## Model and conventions

A remote plasma source is fed with dilute C₂F₆ and O₂ in Ar. Two limiting flow patterns are compared:

- **Stirred:** composition is uniform inside, and the outlet has the same composition.
- **Plug flow:** gas moves through without mixing along the flow.

Premises:

- Steady state; gas temperature, pressure and volume flow $Q$ are constant through the source.
- Electron density $n_e$ is uniform. Each electron loses energy at a fixed mean rate $\theta$, so the loss per volume is $P_v=\theta n_e$, whatever the depletion of C₂F₆.
- C₂F₆ (density $n$, inlet value $n_0$) is consumed irreversibly at the rate $kn$ per volume, with $k=k_d n_e$.
- Net reaction: C₂F₆ + O₂ → 2 CO + 6 F. Each consumed C₂F₆ thus gives $\nu$ = 6 F atoms (assumed), with no delay in intermediates and no loss of F inside the source. O₂ is fed in sufficient amount.

Definitions: conversion $X=1-n_{\rm out}/n_0$; residence time $\tau=V/Q$ for plasma volume $V$; $D=k\tau$. The cost $c$ is the electron energy loss divided by the number of F atoms released.

## The result

**One formula for both patterns.** Power is $P_vV$. F production is $\nu k\langle n\rangle V$, where $\langle n\rangle$ is the volume average of the feed density. Hence

$$c=\frac{P_v}{\nu k\langle n\rangle}=\frac{\theta}{\nu k_d\langle n\rangle}=c_0\,\frac{n_0}{\langle n\rangle},\qquad c_0=\frac{\theta}{\nu k_d n_0}.$$

As $X\to0$, $\langle n\rangle\to n_0$ and $c\to c_0$: this is the low-conversion cost. The feed balance $Q(n_0-n_{\rm out})=k\langle n\rangle V$ gives $n_0/\langle n\rangle=D/X$, so also $c=c_0D/X$.

**Stirred.** $\langle n\rangle=n_{\rm out}=(1-X)n_0$, so

$$D_s=\frac{X}{1-X},\qquad c_s=\frac{c_0}{1-X}.$$

**Plug flow.** $dn/dt=-kn$ along the path gives $1-X=e^{-D}$, so

$$D_p=\ln\frac1{1-X},\qquad c_p=\frac{c_0}{X}\ln\frac1{1-X}.$$

**Cost of the next F atom.** The energy spent per F atom contained in the feed is $cX=c_0D$. Its derivative with respect to $X$ is the marginal cost:

$$c_0\frac{dD_s}{dX}=\frac{c_0}{(1-X)^2},\qquad c_0\frac{dD_p}{dX}=\frac{c_0}{1-X}.$$

The marginal costs differ by the factor $1/(1-X)$.

## Base case

Conditions: $X$ = 0.99, pressure 400 Pa, gas temperature 1000 K, C₂F₆ mole fraction 0.02. Assumed model parameters: $\theta$ = 3 × 10⁶ eV/s per electron, $k_d$ = 10⁻¹⁰ cm³/s, $n_e$ = 10¹² cm⁻³. The absolute costs below belong to this model.

The ideal-gas law gives $n_0$ = 5.79 × 10¹⁴ cm⁻³. Then $k$ = 100 s⁻¹ and $c_0$ = 8.63 eV per F atom.

| | Stirred | Plug flow |
|---|---|---|
| $D$ | 99 | 4.61 |
| Residence time (ms) | 990 | 46.1 |
| $c/c_0$ | 100 | 4.65 |
| Cost (eV per F) | 863 | 40.1 |

At equal $X$, the stirred source costs 21.5 times as much per F atom. For the F atoms gained between $X$ = 0.95 and 0.99, the average cost is 2000 $c_0$ stirred and 40.2 $c_0$ in plug flow, a ratio of 49.7.

## Question

Start from the base case in each flow pattern. Both sources have the same $n_e$ and $Q$; their volumes differ so that both reach the same $X$. Change one condition at a time:

- **A.** Raise the required conversion to 0.999, by enlarging the plasma volume.
- **B.** Halve the C₂F₆ fraction and replace the missing gas by Ar.
- **C.** Double the electron density, and with it the power.
- **D.** Divide the stirred volume into two equal stirred stages in series, keeping $X$ and adjusting the total volume.
- **E.** Double the total gas flow.

Unless named, the conditions stay as they were; $\theta$ and $k_d$ are held fixed throughout. Does the cost per F atom rise or fall, and by what factor?

## A. Higher required conversion

**Reasoning.** Cost varies as $1/\langle n\rangle$.

- Stirred: the whole volume sits at the outlet density. Lowering the unconverted fraction from 0.0100 to 0.00100 lowers $\langle n\rangle$ by the same factor. Cost rises about tenfold.
- Plug flow: each tenfold depletion takes the same time. The base case has two such steps, and the new target adds a third. Energy rises by one half; F output barely changes. Cost rises by about one half.

**Calculation.** With $X'$ the new conversion,

$$\frac{c_s'}{c_s}=\frac{1-X}{1-X'},\qquad \frac{c_p'}{c_p}=\frac{X}{X'}\,\frac{\ln(1-X')}{\ln(1-X)}.$$

The factors are 10 stirred and 1.49 plug. The new costs are 8630 and 59.7 eV per F atom.

## B. Half the feed fraction

**Reasoning.** The decay is first order, so the converted fraction does not depend on $n_0$. Volume, residence time and power stay the same. Half as many F atoms carry the same energy bill. Cost doubles in both patterns, and their ratio stays.

**Calculation.** $c_0\propto1/n_0$, so $c_0$ goes from 8.63 to 17.3 eV. At unchanged $X$ the costs become 1730 eV (stirred) and 80.3 eV (plug), both with the factor 2.

## C. Double electron density

**Reasoning.** Power doubles. F output can grow at most by $1/X$ = 1.010, since no more than the whole feed can be converted. The cost factor therefore lies between $2X$ = 1.98 and 2 in both patterns.

The gain in conversion differs. In plug flow, doubling $D$ squares the unconverted fraction. In the stirred source, where $D\gg1$, it roughly halves that fraction.

**Calculation.** Both $P_v$ and $k$ double, so $c_0$ is unchanged, while $D$ doubles.

Plug flow: $1-X'=(1-X)^2$, hence $X'=X(2-X)$ and

$$\frac{c_p'}{c_p}=\frac{2X}{X'}=\frac{2}{2-X}.$$

Stirred: $1-X'=1/(1+2D_s)=(1-X)/(1+X)$, hence

$$\frac{c_s'}{c_s}=\frac{1-X}{1-X'}=1+X.$$

| | Stirred | Plug flow |
|---|---|---|
| New conversion | 0.9950 | 0.9999 |
| Cost factor | 1.99 | 1.98 |
| Cost (eV per F) | 1720 | 79.5 |

The extra power buys a reduction of unconverted C₂F₆ by a factor of 1.99 in the stirred source and 100 in plug flow.

## D. Two stirred stages instead of one

**Reasoning.** Equal stages pass equal fractions of their feed, so each passes $\sqrt{1-X}$ = 0.100. The first stage now works at this fraction of $n_0$, and the second at the outlet fraction 0.0100. The average is 0.0550 instead of 0.0100. Cost falls by the ratio of the two averages, more than fivefold.

**Calculation.** For $N$ equal stages with total $D$,

$$1-X=\left(1+\frac DN\right)^{-N},\qquad \frac{c_N}{c_0}=\frac{N}{X}\left[(1-X)^{-1/N}-1\right].$$

For $N=2$, $D$ drops from 99 to 18, and the total volume drops in proportion. The cost is 157 eV per F atom, a factor of 0.182 relative to one stage. It remains 3.91 times the plug-flow cost.

As $N\to\infty$ the bracket times $N$ tends to $\ln[1/(1-X)]$, which is the plug-flow result. Dividing a plug-flow source changes nothing: the two halves together pass $e^{-D/2}e^{-D/2}=e^{-D}$.

One, two and five equal stirred stages are compared with plug flow at equal conversion, by plotting $c/c_0$ against the unconverted fraction $1-X$ at fixed $c_0$. The curves draw together at low conversion and fan out as the feed is depleted. At the base case, $1-X$ = 0.0100, the step from one stage to two closes most of the gap to plug flow.

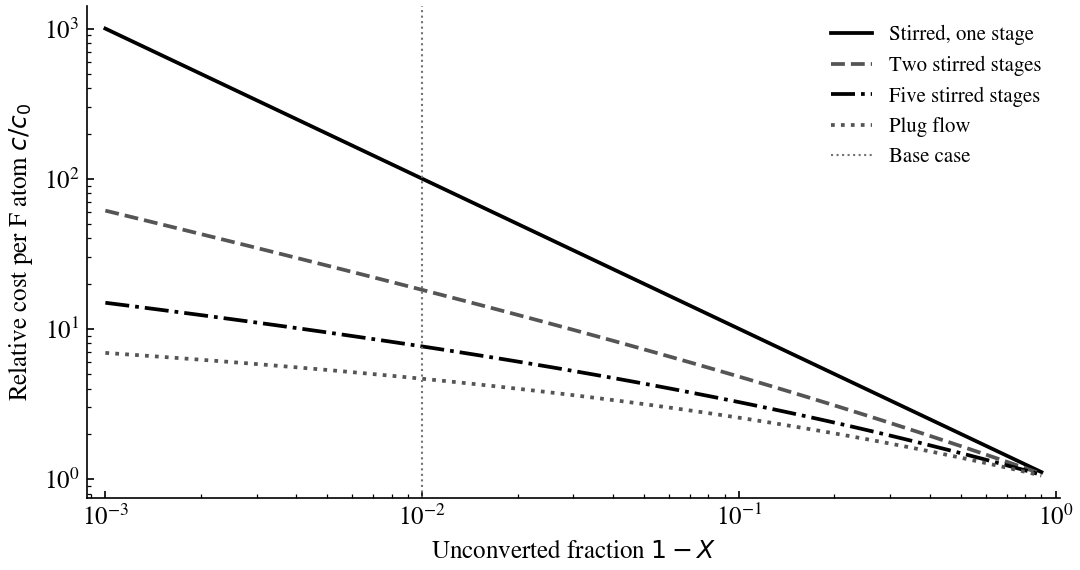

## E. Double total flow

**Reasoning.** Power stays, residence time halves, and twice as much feed arrives. Conversion falls, yet F output rises, because the average feed density in the plasma rises. Cost per F atom falls in both patterns, by less than a factor of 2.

In plug flow the unconverted fraction becomes its square root, 0.100. In the stirred source it roughly doubles. The stirred source therefore loses less conversion and comes closer to a halved cost.

**Calculation.** $D$ halves at fixed $c_0$:

$$\frac{c_p'}{c_p}=\frac{X}{2\left(1-\sqrt{1-X}\right)}=\frac{1+\sqrt{1-X}}2,\qquad \frac{c_s'}{c_s}=\frac{1+D_s/2}{1+D_s}=1-\frac X2.$$

| | Stirred | Plug flow |
|---|---|---|
| New conversion | 0.980 | 0.900 |
| F output factor | 1.98 | 1.82 |
| Cost factor | 0.505 | 0.550 |
| Cost (eV per F) | 436 | 22.1 |

At fixed power the cost factor is the reciprocal of the F output factor. The lower cost is paid for with more C₂F₆ in the exhaust.

## Answers side by side

| Change | Stirred cost factor | Plug cost factor |
|---|---|---|
| A. $X$ raised to 0.999 | 10 | 1.49 |
| B. Feed fraction halved | 2 | 2 |
| C. Electron density doubled | 1.99 | 1.98 |
| D. Volume divided into two stages | 0.182 | 1 |
| E. Flow doubled | 0.505 | 0.550 |

All five follow from $c=\theta/(\nu k_d\langle n\rangle)$: a change that lowers the average feed density seen by the electrons raises the cost in the same ratio. Under the stated premises, the stirred source pays more at high conversion because all its electrons work in gas already depleted to the outlet density.